Dear colleague,

Three reflectivity curves, taken on one unknown stack under three known caps, give you the complex reflection amplitude of that stack at each $q$ through three linear equations. Here is the derivation, with the condition that makes a set of caps suitable.

### Premises and conventions

1. The sample is flat, laterally uniform, isotropic and nonmagnetic, and the depth $z$ increases into it. A monochromatic plane wave of wavelength $\lambda$ arrives from vacuum at grazing angle $\vartheta$, with its electric field parallel to the surface. The time factor is $e^{-i\omega t}$. The normal wavevector is $k=(2\pi/\lambda)\sin\vartheta$, and $q=2k>0$.
2. The relative permittivity is $1-\lambda^2\rho(z)/\pi$. The scattering-length density $\rho$ is real, so the layers are lossless.
3. The unknown stack occupies $0<z<L$ and rests on a semi-infinite substrate of density $\rho_s$. We work at $q^2>16\pi\rho_s$, where the normal wavevector in the substrate is real.
4. You have three samples with the same stack and substrate. Sample $j$ carries a known cap in $-d_j<z<0$, and you measure its absolute reflectivity $R_j$ at the same $q$ as the others.

The quantity sought is the amplitude $r$ of the stack without a cap, with its phase referred to the plane $z=0$.

### The transfer matrix

Under premises 1 and 2, Maxwell's equations reduce to one equation for the depth dependence $\psi(z)$ of the electric field,

$$\psi''+k^2\nu^2(z)\,\psi=0,\qquad \nu^2(z)=1-\frac{16\pi\rho(z)}{q^2},$$

with $\psi$ and $\psi'$ continuous at interfaces. For the column $u=(\psi,\ \psi'/k)^{T}$ it reads

$$u'=k\begin{pmatrix}0&1\\-\nu^2&0\end{pmatrix}u .$$

The equation is linear, so a matrix carries $u$ across the stack:

$$u(L)=M\,u(0),\qquad M=\begin{pmatrix}A&B\\C&D\end{pmatrix}.$$

The coefficient matrix of the differential equation is real, so $M$ is real. It is also traceless, so Liouville's formula gives $AD-BC=1$. For a uniform layer of thickness $d$ the solution is

$$T=\begin{pmatrix}\cos\varphi&\nu^{-1}\sin\varphi\\-\nu\sin\varphi&\cos\varphi\end{pmatrix},\qquad \varphi=\nu kd. \tag{1}$$

The matrices of successive layers multiply, with the layer nearest the vacuum on the right.

### Three real numbers fix the amplitude

Let $b$ be the value of $\nu$ in the substrate, real and positive by premise 3. For the uncapped stack, $\psi=e^{ikz}+re^{-ikz}$ in the vacuum and $\psi=te^{ibk(z-L)}$ in the substrate. Continuity requires

$$M\begin{pmatrix}1+r\\ i(1-r)\end{pmatrix}=t\begin{pmatrix}1\\ ib\end{pmatrix}.$$

Subtracting $ib$ times the first row from the second eliminates $t$ and leaves $(C-ibA)(1+r)+(bB+iD)(1-r)=0$. Hence

$$r=\frac fg,\qquad f=bB+C+i(D-bA),\qquad g=bB-C+i(D+bA). \tag{2}$$

Now define the real symmetric matrix

$$G=M^{T}\begin{pmatrix}b&0\\0&1/b\end{pmatrix}M=\begin{pmatrix}\alpha&\gamma\\ \gamma&\beta\end{pmatrix},$$

whose elements are

$$\alpha=bA^2+\frac{C^2}{b},\qquad \beta=bB^2+\frac{D^2}{b},\qquad \gamma=bAB+\frac{CD}{b}.$$

Both $\alpha$ and $\beta$ are positive, and $\det M=1$ gives

$$\alpha\beta-\gamma^2=1. \tag{3}$$

Because $A$, $B$, $C$, $D$ and $b$ are real, the squares in $|f|^2$ and $|g|^2$ add up to $b(\alpha+\beta)$, while the cross terms give $\mp2b(AD-BC)=\mp2b$. Thus

$$|f|^2=b(\alpha+\beta-2),\qquad |g|^2=b(\alpha+\beta+2).$$

Multiplying out the mixed product gives

$$fg^*=b^2B^2-C^2+D^2-b^2A^2-2i(b^2AB+CD)=b(\beta-\alpha-2i\gamma).$$

Since $r=fg^*/|g|^2$,

$$r=\frac{\beta-\alpha-2i\gamma}{\alpha+\beta+2}. \tag{4}$$

The reflectivity is $R=|f|^2/|g|^2=(\alpha+\beta-2)/(\alpha+\beta+2)$, which is less than one. Solving for $\alpha+\beta$, we obtain

$$S\equiv\frac{1+R}{1-R}=\frac{\alpha+\beta}{2}=\frac12\operatorname{tr}G. \tag{5}$$

A measurement on the bare stack therefore gives you the trace of $G$, whereas the phase in (4) requires $\beta-\alpha$ and $\gamma$.

### What a known cap adds

Let $N_j$ be the transfer matrix of cap $j$, which may have any known real profile. The capped sample has the matrix $MN_j$, again real and of unit determinant, and it has the same substrate. Equation (5) therefore applies to it with $G$ replaced by $N_j^{T}GN_j$. The cyclic property of the trace gives

$$S_j=\tfrac12\operatorname{tr}\!\left(GP^{(j)}\right),\qquad P^{(j)}=N_jN_j^{T},$$

or, written out,

$$\boxed{\;\frac{1+R_j}{1-R_j}=\tfrac12P^{(j)}_{11}\,\alpha+\tfrac12P^{(j)}_{22}\,\beta+P^{(j)}_{12}\,\gamma\;} \tag{6}$$

The left side is measured, the coefficients belong to the known cap, and the stack and substrate enter linearly through $\alpha$, $\beta$ and $\gamma$. Call three caps suitable at a given $q$ if their three rows of coefficients are linearly independent. Equations (6) then have a unique solution, and (4) turns it into $r$. This needs no starting guess, no iteration and no data at other values of $q$. Relation (3) has not been used in the solution, so it remains as a consistency test on your three readings.

### Three thicknesses of one material

Take uniform caps of density $\rho_c$. From here on $\nu$ denotes the value in the cap, taken real and positive, and $\varphi_j=\nu kd_j$. Equation (1) gives

$$P_{11}=\cos^2\varphi+\frac{\sin^2\varphi}{\nu^2},\qquad P_{22}=\cos^2\varphi+\nu^2\sin^2\varphi,\qquad P_{12}=\left(\frac1\nu-\nu\right)\sin\varphi\cos\varphi .$$

Introduce the abbreviations

$$c_\pm=\frac12\left(\frac1\nu\pm\nu\right),\qquad U=\frac12\left(\nu\beta+\frac\alpha\nu\right),\qquad V=\frac12\left(\nu\beta-\frac\alpha\nu\right).$$

With the double-angle formulas, (6) becomes

$$S_j=c_+U+c_-\left(V\cos2\varphi_j+\gamma\sin2\varphi_j\right). \tag{7}$$

As a function of cap thickness, $S$ is thus a constant plus a single sinusoid. The determinant of the three equations for $U$, $V$ and $\gamma$ is

$$c_+c_-^2\left[\sin2(\varphi_2-\varphi_1)+\sin2(\varphi_3-\varphi_2)-\sin2(\varphi_3-\varphi_1)\right],$$

which factorizes into

$$4c_+c_-^2\,\sin(\varphi_2-\varphi_1)\,\sin(\varphi_3-\varphi_2)\,\sin(\varphi_3-\varphi_1).$$

The caps are therefore suitable if and only if two conditions hold. They must have contrast against vacuum, since $c_-=8\pi\rho_c/(\nu q^2)$. And no two thicknesses may differ by an integer multiple of $2\pi/(\nu q)$.

For equal steps, $d_2-d_1=d_3-d_2=\Delta>0$, the solution is short. Put $\delta=\nu q\Delta$ and rotate the unknowns:

$$X=V\cos2\varphi_2+\gamma\sin2\varphi_2,\qquad Y=-V\sin2\varphi_2+\gamma\cos2\varphi_2 .$$

The addition theorems turn (7) into

$$S_2=c_+U+c_-X,\qquad S_{1,3}=c_+U+c_-(X\cos\delta\mp Y\sin\delta),$$

with the upper sign for sample 1. The second and first differences of the readings isolate $X$ and $Y$:

$$X=\frac{2S_2-S_1-S_3}{2c_-(1-\cos\delta)},\qquad Y=\frac{S_3-S_1}{2c_-\sin\delta},\qquad U=\frac{S_2-c_-X}{c_+}. \tag{8}$$

Undoing the rotation and the abbreviations gives

$$\begin{aligned}V&=X\cos2\varphi_2-Y\sin2\varphi_2, &\qquad \gamma&=X\sin2\varphi_2+Y\cos2\varphi_2,\\ \alpha&=\nu(U-V), &\qquad \beta&=(U+V)/\nu .\end{aligned} \tag{9}$$

The system is singular at $\delta=m\pi$ with $m=1,2,\dots$, that is, at

$$q_m=\sqrt{q_c^2+(m\pi/\Delta)^2},\qquad q_c^2=16\pi\rho_c. \tag{10}$$

For odd $m$, samples 1 and 3 give the same reading. You still obtain $U$ and $X$, and (3), which now reads $U^2-X^2-Y^2=1$, gives $Y$ up to its sign. For even $m$, all three readings coincide.

### An absorbing stack under lossless caps

Equation (6) survives if the unknown stack or the substrate absorbs, provided that the caps are lossless and $|r|<1$. To see this, note that the outgoing or decaying wave in the substrate fixes the field in $z>0$ up to a factor. Under any cap we may therefore normalize it to $u(0)=(1+r,\ i(1-r))^{T}$.

Define $J=\operatorname{Im}(u_1^*u_2)$. For this column,

$$u^\dagger u=2(1+|r|^2),\qquad J=1-|r|^2,\qquad \operatorname{Re}(u_1^*u_2)=2\operatorname{Im}r .$$

At the top of the cap, $u$ has the same form up to a factor, with the amplitude of the capped sample in place of $r$. Hence $S_j=u^\dagger u/(2J)$ evaluated there. A real matrix acting on $u$ multiplies $J$ by its determinant, so $J$ is the same at the top and the bottom of the cap. Inserting $u(-d_j)=N_j^{-1}u(0)$ and using $\det P=1$, we find

$$S_j=\frac{u^\dagger P^{-1}u}{2J}=\frac{P_{11}|u_2|^2+P_{22}|u_1|^2-2P_{12}\operatorname{Re}(u_1^*u_2)}{2J},$$

where $u=u(0)$ and $P=P^{(j)}$. This is (6) with

$$\alpha=\frac{|1-r|^2}{1-|r|^2},\qquad \beta=\frac{|1+r|^2}{1-|r|^2},\qquad \gamma=\frac{-2\operatorname{Im}r}{1-|r|^2}.$$

Substitution shows that these satisfy (3) and (4), so the recovery proceeds unchanged.

The same argument explains premise 3. If everything is lossless and $b$ is imaginary, $u(L)$ is proportional to a real column. Then $J=0$ and $R_j=1$ under every cap, and the readings carry no information about the phase.

### A silicon-germanium model at 17 keV

Take lossless layers with sharp interfaces and $\rho=r_en_e$, where $r_e$ is the classical electron radius and $n_e$ the electron density. The densities and layer thicknesses of the stack are assumed, so the results are those of the model. The silicon of the substrate, spacer and caps has $n_e=$ 700 nm⁻³. From the top down, the stack consists of:

- 12 nm of silicon-germanium with $n_e=$ 900 nm⁻³;
- a silicon spacer of 5 nm;
- 8 nm of silicon-germanium with $n_e=$ 800 nm⁻³.

The three caps differ in steps of $\Delta=$ 2.0 nm. By (10) they are suitable throughout the interval from $q_c=$ 0.315 nm⁻¹ to $q_1=$ 1.60 nm⁻¹, ends excluded.

I choose $q=$ 1.0 nm⁻¹. With $\lambda=$ 0.0729 nm, this is a grazing angle of 0.333°. Here $\nu=b=$ 0.94913, $c_+=$ 1.001363, $c_-=$ 0.052233, $\delta=$ 1.8983 rad and $2\varphi_2=$ 4.7457 rad. Equations (1) and (2), applied to each capped sample, supply the readings that stand in for your data:

| Sample $j$ | $d_j$ (nm) | $R_j$ | $S_j-1$ |
|---|---|---|---|
| 1 | 3 | 5.0466 × 10⁻⁴ | 0.0010098 |
| 2 | 5 | 0.0013720 | 0.0027478 |
| 3 | 7 | 7.4060 × 10⁻⁴ | 0.0014823 |

From these readings and the cap parameters, (8) gives $X=$ 0.02175, $Y=$ 0.004776 and $U-1=$ 2.480 × 10⁻⁴. Then (9) gives $\alpha=$ 0.94415, $\beta=$ 1.05965 and $\gamma=$ -0.02158, which satisfy (3). The last step is (4), which I compare with the amplitude computed directly from the matrix of the bare stack:

| Route | $\operatorname{Re}r$ | $\operatorname{Im}r$ | Phase (degrees) |
|---|---|---|---|
| From the three reflectivities, by (4) | 0.02885 | 0.01078 | 20.49 |
| From the bare stack, by (2) | 0.02885 | 0.01078 | 20.49 |

The two routes agree. If your reading $R_2$ were too high by 1 percent, with the other two unchanged, the same steps would shift the recovered phase by 0.34°, and the inconsistency would show in (3) as $\alpha\beta-\gamma^2-1=$ −4.1 × 10⁻⁶ in place of zero.

The three tabulated readings lie on one sinusoid in the cap thickness, with mean $S=c_+U$ and period $2\pi/(\nu q)=$ 6.62 nm. The curve is (7) for silicon caps on the model stack at $q=$ 1.0 nm⁻¹, drawn with the recovered $U$, $V$ and $\gamma$. Its mean, amplitude and phase fix these three numbers and hence $r$, whereas two caps a whole period apart would only repeat a reading.

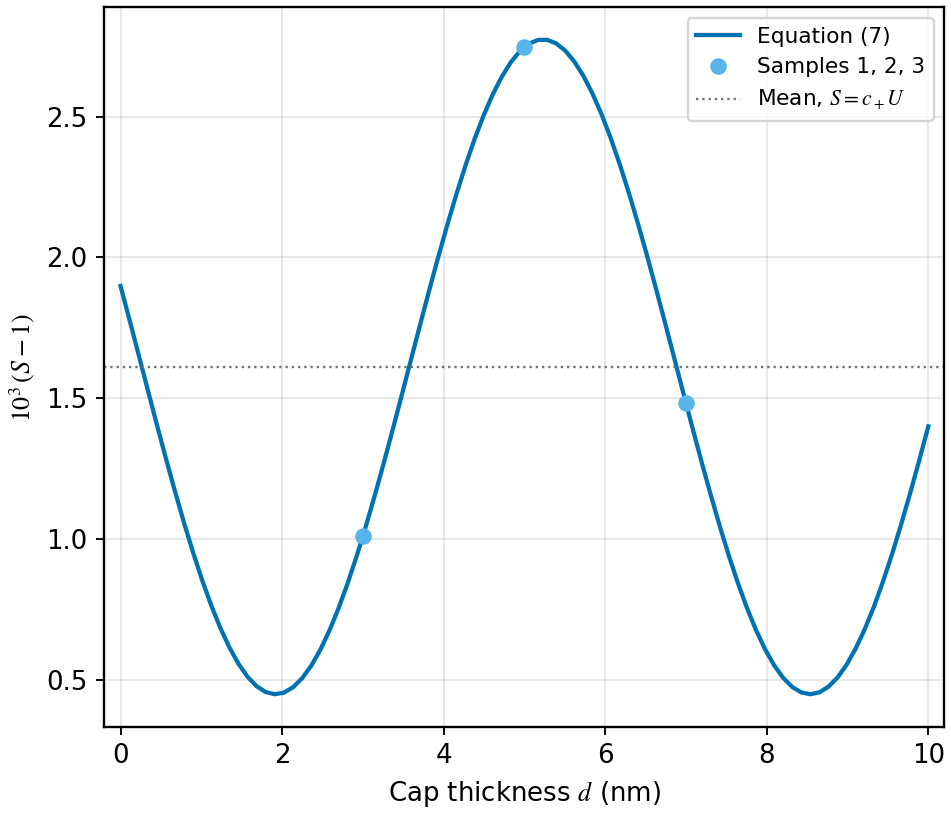

